**Office hours: how a cell wall changes the spreading resistance under a bump**

**Student:** Copper bumps sit far apart on a silicon die. Surely the wall correction depends on how each bump distributes its heat.

**Lecturer:** Not at first order. Take a semi-infinite silicon cylinder of radius b and constant conductivity k. Heat Q enters through a centred disc of radius a on its face; the rest of the face and the side are adiabatic. Define

R_s = (T_source − T₀)/Q,

where T₀ is the far linear temperature profile extrapolated to the face, z = 0. The problem is linear, so for a given shape of the flux profile in r/a and a given way of averaging T_source over the disc, R_s depends on k, a and b alone. Dimensional analysis leaves one function of one ratio:

4 k a R_s = f(ε), ε = a/b.

**Student:** And without walls?

**Lecturer:** Expand in J₀(λₙr/b), with J₁(λₙ) = 0 and λₙ > 0. For a fixed axisymmetric flux, with the temperature averaged using the flux as weight,

f = (4ε/π) Σ P(λₙε)² / [λₙ J₀(λₙ)²],

where P is the weighted disc average of J₀. Uniform flux gives P(x) = 2J₁(x)/x. The flux w ∝ 1/√(a² − r²), which makes a disc on a half-space isothermal, gives P(x) = sin x/x.

As ε → 0, the λₙ that matter are large, their spacing tends to π and λₙJ₀(λₙ)² tends to 2/π. The sum becomes C = (2/π)∫₀^∞ P² dx. Hence C = 1 for the isothermal disc and C = 32/(3π²) = 1.081 for the uniform-flux mean.

**Student:** Those differ. Why wouldn't the wall term differ too?

**Lecturer:** Measure r, s and z in units of b. A ring source of radius s in a half-space has, for r > s, the temperature

Q/(π²kb) ∫₀^∞ K₀(tr) I₀(ts) cos(tz) dt.

Adding I₀(tr) I₀(ts) cos(tz) K₁(t)/I₁(t) to the integrand cancels the radial flux at r = 1. Subtracting 2/t² makes the integral converge. It also sets T₀ = 0, because ∫₀^∞ 2(cos tz − 1)/t² dt = −πz and the remainder vanishes at large z. On the face, the wall therefore adds

H(r,s) = Q/(π²kb) ∫₀^∞ [I₀(tr) I₀(ts) K₁(t)/I₁(t) − 2/t²] dt.

For a small disc, I₀(tr) I₀(ts) = 1 + t²(r² + s²)/4 + … . The leading part of H is a constant, so every normalised flux and every normalised average receive the same shift.

**Student:** But an isothermal disc readjusts its flux.

**Lecturer:** Average its temperature with weight w. By reciprocity, the half-space part gives Q/(4ka) for any flux of total Q. The constant part of H gives the same shift again. H varies over the disc by order Qa²/(kb³), so the flux readjusts by relative order ε³, which alters f beyond order ε³.

Integrate by parts with (K₁/I₁)′ = −1/(tI₁²):

f = C − cε + dε³ + O(ε⁵)
c = (4/π²) ∫₀^∞ [4/t² − 1/I₁(t)²] dt = 1.409
d = (2m/3π²) ∫₀^∞ t²/I₁(t)² dt

Here m is the flux-weighted mean of r²/a² in physical lengths: 2/3 for w and 1/2 for uniform flux. Thus d = 0.338 for the isothermal disc and 0.254 for uniform flux. The profile enters C and d, but not c.

**Student:** So at fixed b, a smaller bump gets a smaller correction?

**Lecturer:** Relatively, yes. In absolute terms, the linear term lowers R_s by c/(4kb), which does not contain a. At fixed a, it falls as 1/b.

**Student:** What if the bump nearly fills the cell?

**Lecturer:** Let g = 1 − ε → 0. Averaging Laplace's equation over the cross-section shows that T₀ is the mean face temperature. For an isothermal disc, the exposed rim is locally a plane slot. At distance x from the wall, it lies below the contact temperature by (q/k)√(g²b² − x²), with q = Q/(πb²). Averaging over the face gives R_s → g²/(2kb), so f → 2g².

For uniform flux, P(λₙε) ≈ −2gJ₀(λₙ) when λₙ ≪ 1/g. The terms 4g²/λₙ, spaced by π, sum to a logarithm cut off near 1/g:

f = (16/π²) g² ln(1/g) + O(g²).

The two profiles now differ at leading order.

**Student:** Where are the crossovers?

**Lecturer:** The wall term equals the difference between the two C values at ε = (32/(3π²) − 1)/c = 0.0573. Below that, the flux profile matters more; above it, the linear wall term does. In the three-term formula, walls halve the isolated resistance at ε = 0.367 for the isothermal disc and 0.395 for uniform flux.

**Student:** Put my bumps in.

**Lecturer:** Take a = 25 µm and a square pitch of 250 µm. Model each square cell as a long cylinder of equal area: b = p/√π = 141 µm and ε = 0.177. The compiled silicon conductivity is 130 W/(m K) (Ioffe Institute, temperature not stated).

Compared with their values without walls, the three-term resistances for both flux profiles are plotted here against pitch, with a = 25 µm and k = 130 W/(m K) held fixed. As the pitch shrinks, both curves drop further below their wall-free values, while the gap between them stays nearly the same. The uniform-flux curve crosses the wall-free isothermal value near a pitch of 773 µm, where the wall term equals the difference between the profiles.

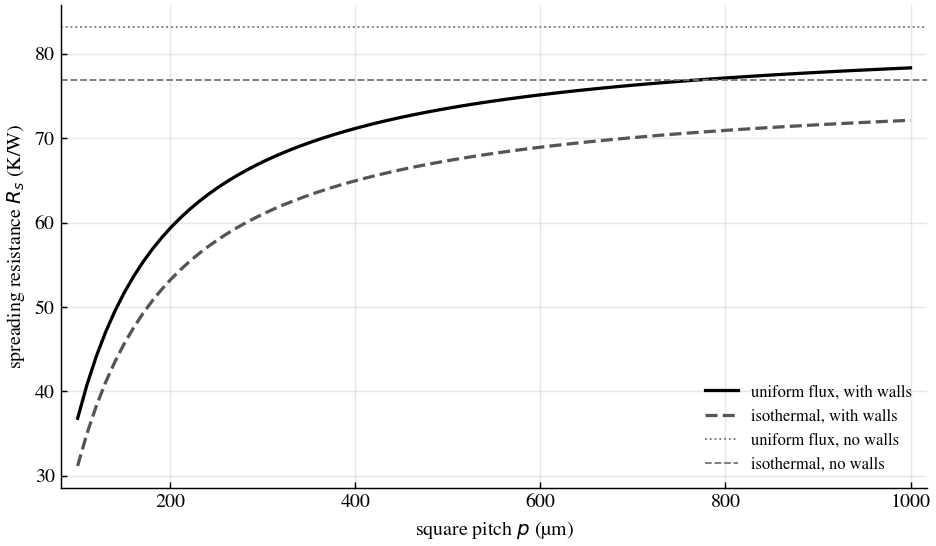

| Quantity | Isothermal | Uniform flux |
|---|---|---|
| C/(4ka), K/W | 76.9 | 83.1 |
| Linear wall term, K/W | −19.2 | −19.2 |
| Cubic term, K/W | +0.145 | +0.109 |
| R_s, K/W | 57.9 | 64.0 |

At 50 mW per bump, the spreading rise is 2.89 K or 3.20 K. In both columns, the linear wall term removes the same 0.961 K.